Reading a search ramp backwards: database size, energy scale and sweep rate from gap and timing data

A register of electron-spin qubits sits in a row of silicon quantum dots. A control waveform carries it from an easily prepared state to a marked bit string, which is adiabatic Grover search. The register is a model system, and three of its parameters are unknown: how many qubits take part, how large the energy scale is, and how fast the sweep was set. They are to be found from six gap readings and one run time.

1. Model and conventions

With n participating qubits there are N = 2ⁿ bit strings. Let |ψ0⟩ be their equal-weight superposition and |m⟩ the marked string, so that ⟨m|ψ0⟩ = 1/√N. The control parameter s runs from 0 to 1, and the Hamiltonian is

H(s) = E0 [ (1 − s)(1 − |ψ0⟩⟨ψ0|) + s(1 − |m⟩⟨m|) ].

The energy scale is written as a frequency, F = E0/h, and as an angular frequency, ω = E0/ħ = 2πF. The gap Δ(s) is the distance between the lowest two levels, and a gap reading is f(s) = Δ(s)/h.

The sweep is programmed as

ds/dt = ε ω g(s)², with g(s) = Δ(s)/E0,

where ε is a dimensionless rate setting. The unknowns are n, F and ε.

2. The data

The following values are made for this exercise and rounded as data are.

s = 0   f = 12.04 MHz
s = 0.20   f = 7.36 MHz
s = 0.35   f = 4.16 MHz
s = 0.50   f = 2.10 MHz
s = 0.60   f = 3.21 MHz
s = 0.80   f = 7.42 MHz

Each f has a standard error u = 0.05 MHz. The full sweep lasts T = 1060 ns with standard error 10 ns. The part from s = 2/5 to s = 3/5 lasts 640 ns with standard error 10 ns. All errors are taken as independent, and the settings s as free of error.

3. From the Hamiltonian to a straight line

Any state orthogonal to both |ψ0⟩ and |m⟩ has energy E0 at every s. The remaining two levels lie in the plane spanned by |ψ0⟩ and |m⟩. H(s) maps this plane into itself, so a run that starts in |ψ0⟩ stays there.

In the plane, write H = E0(1 − M) with M = (1 − s)|ψ0⟩⟨ψ0| + s|m⟩⟨m|. As first basis vector take |m⟩, and as second the normalised equal-weight sum of all other strings. Then |ψ0⟩ has components 1/√N and √(1 − 1/N), and the elements of M are

M₁₁ = s + (1 − s)/N
M₁₂ = M₂₁ = (1 − s)√(N − 1)/N
M₂₂ = (1 − s)(N − 1)/N.

The trace is 1 and the determinant is s(1 − s)(1 − 1/N). The eigenvalues of M are therefore (1 ± g)/2 with

g(s) = √[ 1 − 4(1 − 1/N)s(1 − s) ].

The two energies are E0(1 − g)/2 and E0(1 + g)/2. Since g ≤ 1, neither exceeds E0, so the gap above the ground state is E0·g.

Now set y = (1 − 2s)², which means 4s(1 − s) = 1 − y. The squared gap becomes

g² = 1/N + (1 − 1/N)y.

It is smallest at y = 0, that is at s = 1/2, where g = 1/√N. In terms of the readings,

f² = C + B y, with C = F²/N and B = F²(1 − 1/N).

A plot of f² against (1 − 2s)² is a straight line. Its intercept and slope give both gap parameters:

N = 1 + B/C and F² = B + C.

4. A two-reading estimate

At s = 0 the reading is F, and at s = 1/2 it is F/√N. Hence N = [f(0)/f(1/2)]² = 32.9. Taking the logarithm and differentiating gives the relative error

σ(N)/N = 2√[ (u/f(0))² + (u/f(1/2))² ],

so σ(N) = 1.6. The same u weighs more heavily on the smaller reading, because it enters as u/f.

5. The fit to all six readings

To first order, an error u in f becomes an error 2fu in f². The weights for a least-squares line through the values f² are therefore

w = 1/(4u²f²).

Define the sums over the six readings

S0 = Σw, S1 = Σwy, S2 = Σwy², Q0 = Σwf², Q1 = Σwyf², D = S0·S2 − S1².

Setting the derivatives of Σw(f² − C − By)² with respect to C and B to zero gives two linear equations:

S0·C + S1·B = Q0
S1·C + S2·B = Q1.

Their solution is

C = (S2·Q0 − S1·Q1)/D = 4.50 MHz²
B = (S0·Q1 − S1·Q0)/D = 140 MHz².

The result for the database size is N = 1 + B/C = 32.1.

6. How the reading errors reach N

The weights contain the readings too. In the equations above, however, a change of weight multiplies a residual f² − C − By. When the residuals themselves come from reading errors, that product is of second order. To first order the weights can thus be held fixed, and C and B are linear in the values f²:

C = Σ c f², with c = w(S2 − S1·y)/D
B = Σ b f², with b = w(S0·y − S1)/D.

Each f² has variance 1/w. Summing c²/w, b²/w and cb/w gives

var C = S2/D, var B = S0/D, cov(B, C) = −S1/D.

The covariance is negative: a line pushed up at its intercept tilts down. For the ratio B/C this adds to the error:

σ(N) = (N − 1)√[ var B/B² + var C/C² − 2cov(B, C)/(BC) ] = 1.3.

This is smaller than the error of the two-reading estimate.

The contribution of a single reading follows from the derivative

∂N/∂f = (2f/C)[ b − (N − 1)c ].

The variance of N is u² times the sum of the squares of these derivatives. The reading at s = 1/2 supplies 62 percent of it, more than half. If one reading can be improved, that is the one that lowers σ(N) most.

7. Using the fact that n is whole

The number of qubits is n = log₂N, with σ(n) = σ(N)/(N ln 2). The fit gives

n = 5.01 ± 0.06.

The whole number 5 lies within one standard error, while 4 and 6 are each more than ten standard errors away. So five qubits take part, and N = 32. From here on N carries no error.

With N fixed, g is known at every setting and the model is f = F·g, which is linear in F. All readings have the same u, so least squares gives

F = Σfg/Σg² = 12.02 MHz
σ(F) = u/√(Σg²) = 0.04 MHz.

The sum of squared residuals divided by u² is 2.0. For six readings and one fitted parameter its expected value is 5 if the model and u are right, so the scatter gives no sign of a misfit.

The six readings follow the curve for five qubits, while the curves for four and six qubits separate from it most clearly around s = 1/2. Plotted is the model f = F·g(s) for n = 4, 5 and 6, with F held at 12.02 MHz, together with the gap readings.

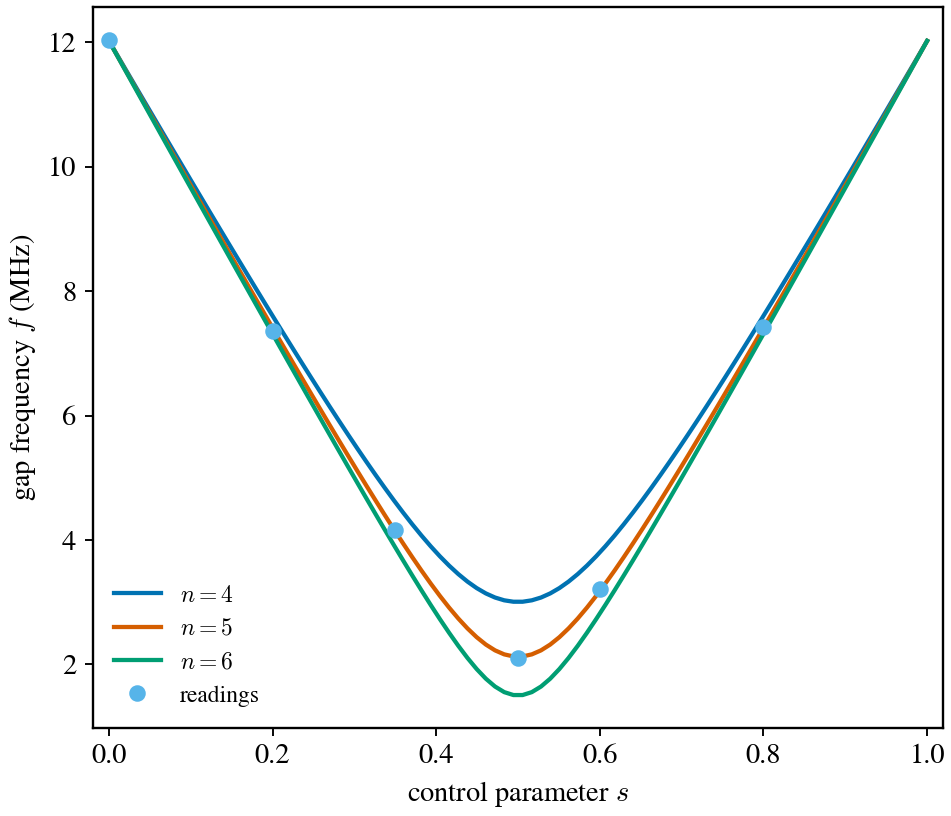

8. What the rate setting controls

The adiabatic criterion compares the coupling between the two levels with the squared gap:

R = ħ|⟨1|dH/dt|0⟩|/Δ².

Here |0⟩ and |1⟩ are the lower and upper states in the plane. The derivative K = dM/ds = |m⟩⟨m| − |ψ0⟩⟨ψ0| has trace 0 and square K² = 1 − 1/N. In the eigenbasis of M its diagonal elements are ±g′/2, where g′ = dg/ds, because they are the slopes of the eigenvalues. With k for the size of its off-diagonal element,

k² = (1 − 1/N) − g′²/4.

From the formula for g, g′ = −2(1 − 1/N)(1 − 2s)/g. Inserting this and using g² = 1/N + (1 − 1/N)(1 − 2s)² leaves

k = √(N − 1)/(N g).

Because g ≥ 1/√N, k is at most √(1 − 1/N), which is below 1. The criterion is R = k(ds/dt)/(ωg²), and the programmed sweep turns it into R = εk. Thus ε is an upper bound on R throughout the run.

9. The rate setting from the run time

Integrating dt = ds/(εωg²) from s = 0 to s = 1 gives an arctangent:

T = [1/(εω)] · [N/√(N − 1)] · arctan√(N − 1).

Solved for the unknown,

ε = N arctan√(N − 1)/[ωT√(N − 1)] = 0.1000.

Since ε is proportional to 1/(FT), relative errors add in squares:

σ(ε)/ε = √[ (σ(T)/T)² + (σ(F)/F)² ],

which gives σ(ε) = 0.0010. The timing term is the larger of the two. The largest value of R during the run, reached at s = 1/2, is ε√(1 − 1/N) = 0.0984.

As N → ∞ at fixed ε and ω, εωT/√N tends to π/2. For the register found here, the short form T = π√N/(2εω) would give a time 11 percent above the full formula. An ε inferred with the short form would be too large by the same percentage.

10. A check on the waveform

The step from T to ε relied on the programmed shape of the sweep. The second timing tests this shape. Integrating from s = 2/5 to s = 3/5 and dividing by the full integral gives the fraction

φ = arctan[√(N − 1)/5]/arctan√(N − 1) = 0.602.

Neither ε nor F appears in it. The predicted time is φT = 638 ns, against a reading of 640 ns. The standard error of the difference is √[σ(t)² + φ²σ(T)²] = 12 ns, where σ(t) is the error of the partial timing. The two times agree within it. A constant-rate sweep would spend one fifth of its time on this stretch.

11. What a linear ramp would cost

A linear ramp has ds/dt = 1/T_lin. To keep ds/dt ≤ εωg² at every s, it must respect the tightest point, g² = 1/N. The shortest such ramp lasts

T_lin = N/(εω).

Dividing by the run time of section 9 removes ε and ω:

T_lin/T = √(N − 1)/arctan√(N − 1) = 4.00.

The linear ramp would therefore take 4240 ns, with standard error 40 ns. This error comes from the measured T alone. Computing T_lin from ε and F as if their errors were independent would be wrong, since ε was itself obtained from F and the error of F cancels in the product εω.

12. Inferred parameters

Participating qubits: n = 5, hence N = 32
Energy scale: F = 12.02 ± 0.04 MHz
Rate setting: ε = 0.1000 ± 0.0010
Smallest gap: F/√N = 2.126 ± 0.006 MHz

The gap readings fix n and F, and the run time then fixes ε. These values hold for the stated Hamiltonian, the stated sweep and independent reading errors.